Which change holds back more gels?

LECTURER: Resist solvent carrying polymer gels flows through a polyethylene membrane. We model the membrane as parallel circular pores. Their diameters D are lognormal by number, with an assumed median d_g = 10 nm and an assumed standard deviation of ln D, called s, of 0.3. The gels are modelled as rigid spheres of assumed diameter d = 20 nm. The penetration P is the gel concentration downstream divided by that upstream. Starting from this base case each time, we make one change:

A. The median pore diameter falls to 8 nm, at the same s.
B. The gels swell to 25 nm before they reach the membrane.
C. The width s falls to 0.2, at the same median.
D. The width s falls to 0.2, and the median is reset so that the solvent flow at the same pressure stays as it was.
E. The pressure difference is doubled.

For each change, does P rise or fall, and which change matters most?

STUDENT: Before I predict anything, I need P. A gel passes if its pore is wider than the gel. So isn't P just the fraction of pores wider than 20 nm?

LECTURER: That fraction counts pores. The downstream concentration counts gels carried by solvent, and a wide pore carries more solvent. Take steady, fully developed laminar flow of a Newtonian solvent, with the same pore length ℓ and pressure difference Δp for every pore, and no entrance losses. Poiseuille's law then gives the flow in one pore, with viscosity μ:

q(D) = π Δp D⁴ / (128 μ ℓ)

STUDENT: And the gels follow the solvent?

LECTURER: That is the sieving premise. The suspension is dilute, and the solvent entering each pore brings gels at the upstream concentration. If D > d they all pass with the solvent; otherwise none do. There is no adsorption, and stopped gels leave the pore flow unchanged. P is therefore the share of the solvent flow that goes through pores wider than d.

STUDENT: So I weight the number distribution by D⁴. Doesn't that destroy the lognormal shape?

LECTURER: Complete the square. Put u = ln D and m = ln d_g. The number distribution in u is proportional to exp[−(u − m)²/(2s²)], and the weight D⁴ is exp(4u). The combined exponent is

4u − (u − m)²/(2s²) = −(u − m − 4s²)²/(2s²) + 4m + 8s²

The last two terms do not depend on u, so they cancel in the ratio of flows. What remains is a normal distribution in u with the same width s and its centre moved up by 4s². Integrating it from ln d to infinity gives

P = ½ erfc(z/√2), with z = [ln(d/d_g) − 4s²]/s

Here z is the distance of the gel size above the centre of the flow distribution, in units of s. Since erfc is a decreasing function, a larger z means a smaller P.

STUDENT: Then the pore that splits the flow in half isn't the median pore.

LECTURER: It has diameter d_g exp(4s²), which is 14.3 nm here. The gel is larger than that, so P is below one half. The numbers are z = 1.11 and P = 0.133, whereas the fraction of pores wider than the gel is 0.0104. Your pore count would understate the penetration by a factor of 12.8.

STUDENT: All right. For A, smaller pores, P falls. For B, larger gels, P also falls. But shrinking the pores changes the flow through every one of them, and swelling the gels doesn't. Surely the two effects on P differ?

LECTURER: Look at which variables enter z.

STUDENT: Only the ratio d/d_g, besides s. In A the ratio is 20 divided by 8; in B it is 25 divided by 10. Both are 2.50. So P must be the same.

LECTURER: Yes. Scaling the median at fixed s multiplies every pore flow by one common factor, which cancels in P. The difference you noticed appears in the total flow. The mean of D⁴ over the number distribution is d_g⁴ exp(8s²), so n pores carry

Q = n π Δp d_g⁴ exp(8s²) / (128 μ ℓ)

In A, with n unchanged, Q drops to 0.410 of its base value. In B it stays put, provided that the viscosity of the solvent is unchanged.

STUDENT: For C, I'd say nothing much happens. The median pore is the same, so narrowing takes away wide pores and narrow pores alike.

LECTURER: Alike by number, in ln D. Is it alike by flow?

STUDENT: No, the wide ones carry more. The centre of the flow distribution moves down, from 14.3 nm to 11.7 nm. And the spread about that centre shrinks as well. The gel lies above both centres, so both effects lower P.

LECTURER: That settles the sign. For the size, compare the shifts in z before evaluating any erfc. Write L = ln(d/d_g), so that z = L/s − 4s. For A, s is fixed, and z increases by the logarithm of the ratio of old to new median, divided by s:

Δz(A) = ln(d_g,old/d_g,new)/s = 0.744

For C, let s₁ be the old width and s₂ the new one. Subtracting the two values of z gives

Δz(C) = (s₁ − s₂)[L/(s₁s₂) + 4] = 1.56

STUDENT: So C moves the gel further out into the tail than A does, although the median pore hasn't changed at all. But C also costs flow, because of the factor exp(8s²). Perhaps the improvement is just bought with a tighter membrane?

LECTURER: Change D tests that. Define a flow-equivalent diameter d_h by d_h⁴ = mean of D⁴. Then d_h = d_g exp(2s²). With the same number of pores, pore length, viscosity and pressure, constant flow means constant d_h. What must the median do when s falls?

STUDENT: It must rise, to d_h exp(−2s₂²). That is 11.1 nm. So now the typical pore is wider, which should let more gels through, and the distribution is narrower, which should let fewer through. I can't tell the sign.

LECTURER: Express z in the quantity that is held constant. Substituting ln(d/d_g) = ln(d/d_h) + 2s² gives

z = ln(d/d_h)/s − 2s

Our d_h is 12.0 nm, smaller than the gel, so the logarithm is positive. Reduce s.

STUDENT: The first term grows and the subtracted term shrinks. So z rises and P falls, even at the same flow.

LECTURER: And the shift is

Δz(D) = (s₁ − s₂)[ln(d/d_h)/(s₁s₂) + 2] = 1.06

It lies between the shifts for A and C. Part of the gain in C came with the lower flow, but a gain remains when the flow is restored.

STUDENT: For E, I'd expect P to rise. Twice the pressure drives twice the solvent through the wide pores.

LECTURER: And through the narrow ones?

STUDENT: Twice as well. Then the shares don't change, and neither does P. But twice as many gels must arrive downstream each second.

LECTURER: Correct, for rigid gels and pores at a fixed upstream concentration. The number arriving per unit time is proportional to QP. It doubles because Q doubles, while the number per unit volume of filtered solvent stays the same.

STUDENT: So the predicted order, from the strongest reduction of P to none, is C, D, then A and B together, then E. Let me put the values of z into the erfc.

LECTURER: Here is the calculation, with each flow relative to the base case:

Base: z = 1.11, P = 0.133, relative flow 1.
A, smaller median: z = 1.85, P = 0.0318, relative flow 0.410.
B, swollen gels: z = 1.85, P = 0.0318, relative flow 1.
C, narrower at fixed median: z = 2.67, P = 0.00384, relative flow 0.670.
D, narrower at fixed flow: z = 2.17, P = 0.0152, relative flow 1.
E, doubled pressure: z = 1.11, P = 0.133, relative flow 2.

STUDENT: A and B divide the penetration by 4.19, C divides it by 34.7, and D by 8.80. The order holds. In this model C even keeps more flow than A while passing fewer gels. So should I conclude that a narrower distribution reduces penetration for any gel?

LECTURER: Use the expression for Δz(C) again. Its sign is the sign of L/(s₁s₂) + 4. When is that negative?

STUDENT: When L is below −4s₁s₂, so when the gel is smaller than d_g exp(−4s₁s₂). For our two widths that is 7.87 nm. Below it, narrowing at fixed median raises P. But why would removing wide pores help a small gel through?

LECTURER: Because narrowing removes narrow pores too, and those are the ones that stop a small gel. Take a gel of 6 nm. The retained share, 1 − P, is the share of flow through pores no wider than the gel. It falls from 0.00185 to 3.98 × 10⁻⁴ when s goes from 0.3 to 0.2. For this gel the membrane retains little in either case, and the narrower one retains less.

The distance z of the gel size above the centre of the flow distribution, in units of s, is plotted here against the gel diameter d, for the base membrane with d_g = 10 nm and s = 0.3, and for s = 0.2 with either the median or the flow held at its base value. Wherever a curve for the narrower distribution lies above the base curve, narrowing lowers P; where it lies below, narrowing raises P. The curve for fixed median crosses the base curve at 7.87 nm, and the one for fixed flow crosses it at a larger diameter.

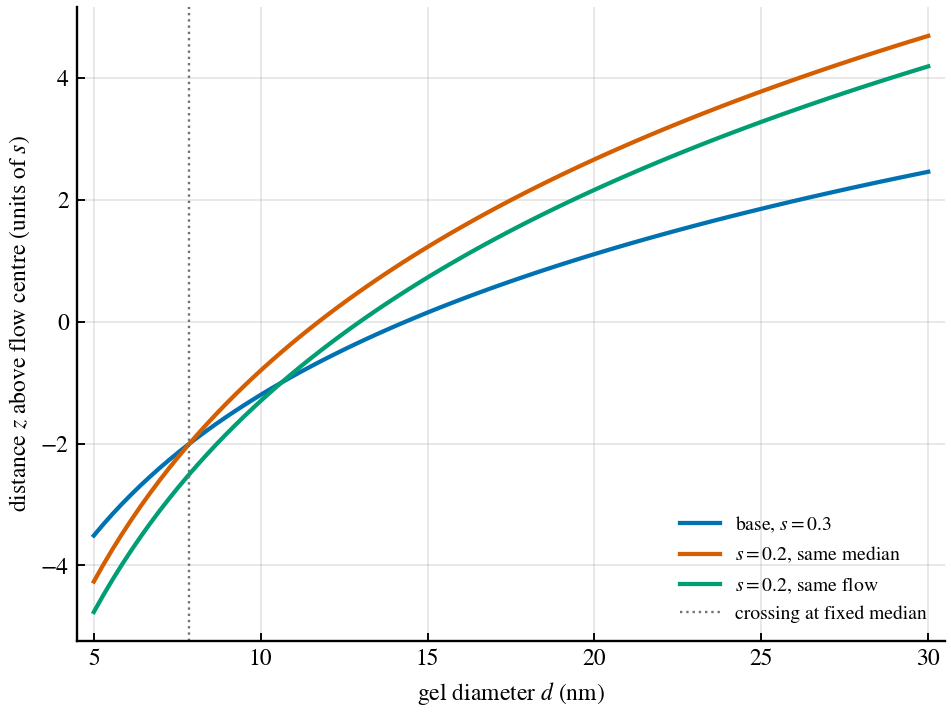

STUDENT: Then the answer to "does narrowing help?" needs the gel size and what is held fixed.

LECTURER: For the 20 nm gel it helps both at fixed median and at fixed flow. For a gel below 7.87 nm, the same narrowing at fixed median works the other way. In each case the sign follows from z: whatever moves the gel size upward relative to the flow distribution, measured in its own widths, lowers the penetration.